# Distance dependence of charge-transfer excitations in local, hybrid and range-separated response

## Premises and conventions

Hartree atomic units are used, and orbitals are real. The indexes $i,j,k$ label occupied spatial orbitals, $a,b,c$ virtual ones and $p,q,r,s$ either kind. For a symmetric two-point kernel $u$,

$$
(pq|u|rs)=\iint \phi_p(\mathbf r)\phi_q(\mathbf r)\,u(\mathbf r,\mathbf r')\,\phi_r(\mathbf r')\phi_s(\mathbf r')\,d^3r\,d^3r' ,
$$

and $(pq|rs)$ denotes the case $u=1/|\mathbf r-\mathbf r'|$.

1. **Functional.** The exchange-correlation energy is the sum of a semilocal (LDA or GGA) part and the Fock exchange energy $-\sum_{ij}(ij|w|ij)$, built with the interaction
$$
w(r)=\frac{\alpha+\beta\,\mathrm{erf}(\gamma r)}{r},\qquad \gamma>0 .
$$
The parameters $\alpha,\beta,\gamma$ are constants. The orbitals and their energies $\varepsilon_p$ solve the generalised Kohn–Sham equations of this functional.
2. **Response.** The response is linear and adiabatic and is taken in a finite set of orbitals. Matrix elements of the semilocal kernel $f_{xc}$ are integrals over products of two pair densities $\phi_p\phi_q$ or their gradients, with finite coefficients.
3. **Zero overlap.** Each orbital belongs to either the donor or the acceptor and vanishes outside a bounded region around that fragment. The two regions are disjoint and keep their size as the fragments separate.
4. **Ground state.** Both fragments are neutral closed shells with finite static response. Every virtual level of the pair lies above every occupied level, also at infinite separation.

The excitation studied leads from a donor orbital $i$ to an acceptor orbital $a$. The vector $\mathbf R$ joins the centroid of $\phi_i^2$ to that of $\phi_a^2$, and $R$ grows at fixed orientation. The limit of $\varepsilon_a-\varepsilon_i$ for $R\to\infty$ is called $\Delta$.

## Result

If no other donor-to-acceptor orbital pair has the same $\Delta$, the singlet and the triplet excitation energy are both

$$
\omega=\varepsilon_a-\varepsilon_i-(ii|w|aa)+O(R^{-4}), \tag{1}
$$

and expansion of the integral gives

$$
\omega=\varepsilon_a-\varepsilon_i-\frac{\alpha+\beta\,\mathrm{erf}(\gamma R)}{R}+O(R^{-3}). \tag{2}
$$

With or without such a degeneracy,

$$
\omega=\Delta-\frac{\alpha+\beta}{R}+O(R^{-2}). \tag{3}
$$

The attraction $-1/R$ of the two ions in vacuum is therefore reproduced if and only if $\alpha+\beta=1$. The classes of functionals are special cases of (3):

| Functional | Parameters | $1/R$ term of $\omega$ |
|---|---|---|
| LDA or GGA | $\alpha=\beta=0$ | none |
| Global hybrid with Fock fraction $c_x$ | $\alpha=c_x$, $\beta=0$ | $-c_x/R$ |
| Short-range hybrid | $\beta=-\alpha$ | none |
| Long-range corrected hybrid | $\alpha+\beta=1$ | $-1/R$ |
| Hybrid screened by a relative permittivity $\epsilon_r$ | $\alpha+\beta=1/\epsilon_r$ | $-1/(\epsilon_r R)$ |

## Proof

### Step 1. The response equations

The density matrix $P$ of each spin obeys $\mathrm i\,\partial_tP=[F,P]$, where $F$ is the generalised Kohn–Sham operator. In the ground state $F_0$ is diagonal with elements $\varepsilon_p$, and $P_0$ projects on the occupied orbitals. A small change $\delta P\,e^{-\mathrm i\omega t}$ satisfies, to first order,

$$
\omega\,\delta P=[F_0,\delta P]+[\delta F,P_0]. \tag{4}
$$

The two spin densities change with equal signs in a singlet and with opposite signs in a triplet. The Hartree and semilocal terms thus combine into one kernel, $h=2/|\mathbf r-\mathbf r'|+f_{xc}^{\uparrow\uparrow}+f_{xc}^{\uparrow\downarrow}$ for singlets and $h=f_{xc}^{\uparrow\uparrow}-f_{xc}^{\uparrow\downarrow}$ for triplets. The Fock operator has the kernel $-P(\mathbf r,\mathbf r')\,w(|\mathbf r-\mathbf r'|)$ and acts within one spin. Hence

$$
\delta F_{pq}=\sum_{rs}\big[(pq|h|rs)-(pr|w|qs)\big]\,\delta P_{rs}.
$$

Write $X_{ia}=\delta P_{ai}$ and $Y_{ia}=\delta P_{ia}$. The $ai$ and $ia$ elements of (4) are

$$
\omega X_{ia}=(\varepsilon_a-\varepsilon_i)X_{ia}+\delta F_{ai},\qquad
\omega Y_{ia}=-(\varepsilon_a-\varepsilon_i)Y_{ia}-\delta F_{ia}.
$$

Inserting $\delta F$ gives the eigenvalue problem

$$
\begin{pmatrix}\mathbf A&\mathbf B\\-\mathbf B&-\mathbf A\end{pmatrix}
\begin{pmatrix}\mathbf X\\ \mathbf Y\end{pmatrix}
=\omega\begin{pmatrix}\mathbf X\\ \mathbf Y\end{pmatrix},
$$

with

$$
\begin{aligned}
A_{ia,jb}&=(\varepsilon_a-\varepsilon_i)\,\delta_{ij}\delta_{ab}+(ia|h|jb)-(ij|w|ab),\\
B_{ia,jb}&=(ia|h|jb)-(ib|w|ja).
\end{aligned} \tag{5}
$$

### Step 2. The terms that survive at zero overlap

For $i$ on the donor and $a$ on the acceptor, premise 3 makes $\phi_i\phi_a$ and its gradient vanish everywhere. Then $(ia|jb)=0$ and, by premise 2, $(ia|f_{xc}|jb)=0$ for every pair $jb$, including $jb=ia$. The row $ia$ of (5) becomes

$$
A_{ia,jb}=(\varepsilon_a-\varepsilon_i)\,\delta_{ij}\delta_{ab}-(ij|w|ab),\qquad
B_{ia,jb}=-(ib|w|ja). \tag{6}
$$

The integral in $\mathbf A$ vanishes unless $j$ is on the donor and $b$ on the acceptor. The integral in $\mathbf B$ vanishes unless $b$ is on the donor and $j$ on the acceptor. The same argument holds with the fragments interchanged. The donor-to-acceptor amplitudes $X$ and the acceptor-to-donor amplitudes $Y$ therefore form a closed block, called $\mathbf M$, which is uncoupled from the excitations within either fragment.

Since $h$ does not occur in $\mathbf M$, singlets and triplets have the same energies. For LDA and GGA, $w=0$, so $\mathbf M$ is diagonal and $\omega=\varepsilon_a-\varepsilon_i$ with no remainder.

### Step 3. Expansion of the integrals

Let $\rho_1$ be a density on the donor and $\rho_2$ one on the acceptor. Let $q_1,q_2$ be their integrals and $\mathbf d_1,\mathbf d_2$ their first moments about the two centroids. From

$$
w(r)=\frac{\alpha+\beta}{r}-\beta\,\frac{\mathrm{erfc}(\gamma r)}{r} \tag{7}
$$

and the Gaussian decay of the complementary error function, the $n$th derivatives of $w$ are $O(r^{-n-1})$. The local coordinates $\mathbf x_1,\mathbf x_2$ are bounded by premise 3, so Taylor's theorem gives

$$
\begin{aligned}
&\iint\rho_1(\mathbf x_1)\,w(|\mathbf R+\mathbf x_2-\mathbf x_1|)\,\rho_2(\mathbf x_2)\,d^3x_1\,d^3x_2\\
&\qquad=q_1q_2\,w(R)+(q_1\mathbf d_2-q_2\mathbf d_1)\cdot\nabla w(R)+O(R^{-3}).
\end{aligned} \tag{8}
$$

By orthonormality, the pair density $\phi_p\phi_q$ has the integral $\delta_{pq}$. Three consequences follow.

- For $j,k$ on one fragment and $b,c$ on the other, $(jk|w|bc)=\delta_{jk}\delta_{bc}\,w(R)+O(R^{-2})$. The off-diagonal elements of $\mathbf A$ within $\mathbf M$ are $O(R^{-2})$.
- In the elements of $\mathbf B$, each density is a product of an occupied and a virtual orbital. Then $q_1=q_2=0$, and these elements are $O(R^{-3})$.
- For $\phi_i^2$ and $\phi_a^2$, $q_1=q_2=1$, and both first moments vanish by the definition of $\mathbf R$. Therefore

$$
(ii|w|aa)=w(R)+O(R^{-3}). \tag{9}
$$

### Step 4. The orbital energies contain no $1/R$ term

One fragment enters the operator $F_0$ of the other through three terms. The semilocal potential depends on the density and its derivatives at the point considered, to which the other fragment contributes nothing. The Fock operator of the other fragment acts through products of orbitals from different fragments, which vanish.

The third term is the electrostatic potential of the other fragment's nuclei and electrons. Its monopole is zero by premise 4, so the potential is $O(R^{-2})$ and its field is $O(R^{-3})$. The static response is finite, so the density change induced by this field is also $O(R^{-3})$. Hence

$$
\varepsilon_a-\varepsilon_i=\Delta+O(R^{-2}), \tag{10}
$$

and likewise for every other orbital pair.

### Step 5. The eigenvalue

By Step 3, all off-diagonal elements of $\mathbf M$ are $O(R^{-2})$. By (6), (7) and (10), each donor-to-acceptor diagonal element equals its own limiting gap minus $(\alpha+\beta)/R$, up to $O(R^{-2})$. The diagonal elements belonging to $Y$ tend to negative limits by premise 4 and so stay apart from these. Gershgorin's circle theorem places the eigenvalues within $O(R^{-2})$ of the diagonal elements, with as many eigenvalues in each separate cluster of circles as it has diagonal elements. This proves (3), including the degenerate case.

If $\Delta$ is not degenerate, label the pair $ia$ by $0$. Perturbation theory in the off-diagonal elements gives

$$
\omega=M_{00}+\sum_{n\ne0}\frac{M_{0n}M_{n0}}{M_{00}-M_{nn}}+\dots,\qquad
M_{00}=\varepsilon_a-\varepsilon_i-(ii|w|aa).
$$

The denominators tend to nonzero constants and the numerators are $O(R^{-4})$, which proves (1). Inserting (9) proves (2).

### Step 6. Comparison with the ion pair

Let $i$ now be the donor's highest occupied and $a$ the acceptor's lowest virtual orbital, and compare with the two ions in their ground states at fixed nuclei. At infinite separation, forming these ions costs $I-E_{\mathrm{ea}}$, the vertical ionisation energy of the donor minus the vertical electron affinity of the acceptor. At zero overlap the fragments interact through the Coulomb force between their total charge distributions. Apply (8) with $w$ replaced by $1/r$. The ions have $q_1=1$ and $q_2=-1$, so their interaction is $-1/R+O(R^{-2})$, while that of the neutral fragments is $O(R^{-3})$. The energy of the ion pair above the ground state is thus

$$
\omega_{\mathrm{ion}}=I-E_{\mathrm{ea}}-\frac1R+O(R^{-2}).
$$

Subtracting this from (3) gives

$$
\omega-\omega_{\mathrm{ion}}=\big[\Delta-(I-E_{\mathrm{ea}})\big]+\frac{1-\alpha-\beta}{R}+O(R^{-2}).
$$

The $1/R$ error vanishes if and only if $\alpha+\beta=1$, whatever the value of $\gamma$. The constant error vanishes under the separate condition $\Delta=I-E_{\mathrm{ea}}$. For two opposite unit charges in a uniform dielectric, Coulomb's law gives $-1/(\epsilon_rR)$, and (3) has this term if and only if $\alpha+\beta=1/\epsilon_r$. ∎

## Numerical illustration

Consider a model of a pair of the benzene–ethylene kind: two neutral closed-shell molecules of a hydrocarbon process gas, in vacuum. The model keeps one occupied donor orbital and one virtual acceptor orbital. Each has the form

$$
\phi=(2\pi\sigma^2)^{-3/4}\,e^{-x^2/4\sigma^2},
$$

where $x$ is the distance from the molecule's centre. The assumed width is $\sigma$ = 1.0 Å. The orbital gap is taken to be independent of $R$, with the assumed value $\Delta$ = 10 eV. The numbers below belong to this model and not to the real molecules.

Zero overlap is imposed by setting $\phi_i\phi_a$ to zero in (5). With one orbital pair, $\mathbf B=0$ and $\omega=\Delta-(ii|w|aa)$.

The integral is a convolution, so the Fourier transforms of its factors multiply. Each density has the transform $e^{-\sigma^2k^2/2}$ at wave number $k$, and $\mathrm{erf}(\gamma r)/r$ has the transform $4\pi e^{-k^2/4\gamma^2}/k^2$. The product has this last form again, with $1/\gamma^2$ replaced by $1/\gamma^2+4\sigma^2$. The term in $\alpha$ is the case $\gamma\to\infty$. Transforming back gives

$$
\omega=\Delta-\frac{\alpha\,\mathrm{erf}(R/2\sigma)+\beta\,\mathrm{erf}(\mu R)}{R},\qquad
\mu=\left(\frac1{\gamma^2}+4\sigma^2\right)^{-1/2}. \tag{11}
$$

Both error functions tend to 1 at large $R$, in agreement with (3).

LC-ωPBE has $\alpha=0$ and $\beta=1$. With $\gamma$ = 0.4 bohr$^{-1}$, equation (11) has $\mu$ = 0.417 Å$^{-1}$. The table compares it with a semilocal functional and with a global hybrid of assumed fraction $c_x$ = 0.25. It lists $\omega-\Delta$ in eV, which does not depend on the gap assigned to each functional.

| $R$ (Å) | LDA or GGA | Global hybrid | LC-ωPBE | Ion pair, $-1/R$ |
|---|---|---|---|---|
| 6 | 0 | -0.600 | -2.399 | -2.400 |
| 8 | 0 | -0.450 | -1.800 | -1.800 |
| 12 | 0 | -0.300 | -1.200 | -1.200 |
| 20 | 0 | -0.180 | -0.720 | -0.720 |

The Coulomb term removed by imposing zero overlap can be evaluated in the same way. The product $\phi_i\phi_a$ is $S=e^{-R^2/8\sigma^2}$ times a normalised Gaussian density of width $\sigma$. The Coulomb integral of that density with itself is the limit of $\mathrm{erf}(r/2\sigma)/r$ for $r\to0$, which is $1/(\sigma\sqrt\pi)$. The singlet term is therefore $2(ia|ia)=2S^2/(\sigma\sqrt\pi)$. It equals 2.0 meV at 6 Å, less than a thousandth of the LC-ωPBE attraction there, and it decreases with $R$.

Between 6 Å and 20 Å, the LC-ωPBE excitation energy of the model rises from 7.60 eV to 9.28 eV. This rise of 1.68 eV matches the ion-pair value of 1.68 eV to within one part in a thousand. The global hybrid gives a rise of 0.420 eV, and the semilocal functional gives none.

How much of the ion-pair attraction does each functional recover as the molecules separate? The plot shows $\omega-\Delta$ from (11) against $R$, with zero overlap imposed and with $\sigma$ = 1.0 Å, $c_x$ = 0.25 and $\gamma$ = 0.4 bohr$^{-1}$ held fixed. The semilocal result stays at zero and the global hybrid recovers only the fraction $c_x$ of the attraction, while LC-ωPBE lies slightly above $-1/R$ at the shortest distances and then merges with it.

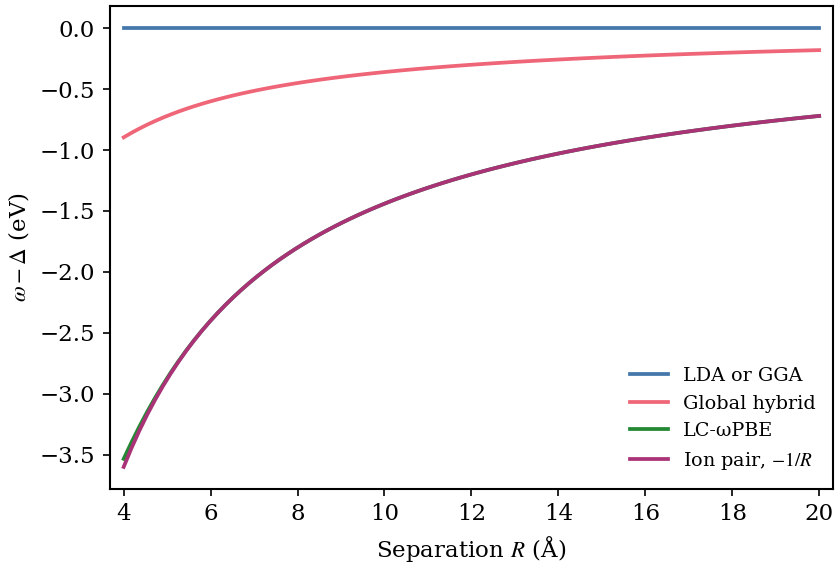

